# Two measures of orbital contraction

Removing a 3d electron from a free neodymium atom pulls the outer orbitals inward. The radii below come from nonrelativistic density-functional calculations. The loss $1-p$ is the probability that an electron, after sudden ionization, is not in the matching orbital of the relaxed ion. The dashed line in (b) shows this loss for a radial function $u\propto r^4e^{-\zeta r}$ when only $\zeta$ changes.

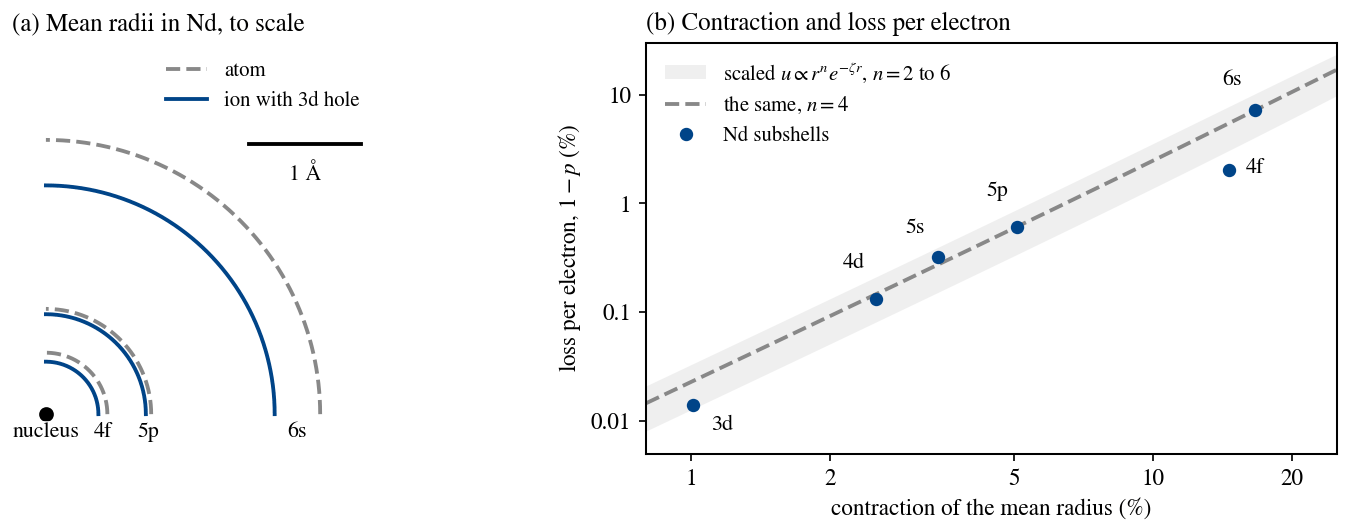

**Exercise.** Find the contractions of 6s and 4f twice: with a ruler in (a), and from their losses alone, using the dashed line in (b) as a conversion curve. What does the comparison tell you?

**Solution.** In (a), divide the gap between each pair of arcs by the dashed radius. This gives about one sixth for 6s and 15% for 4f.

In (b), go horizontally from each point to the dashed line, then down. The 6s point is already on the line, so its two contractions agree. The 4f point, at a loss of 2%, leads to only about 9%.

For small contractions the model loss grows as the square, so 4f loses roughly $(9/15)^2\approx0.36$ of what the line predicts for its measured contraction.

Mean radius therefore doesn't fix overlap. Either 4f has a different radial shape from the model, or it shrinks unevenly; these data can't separate the two.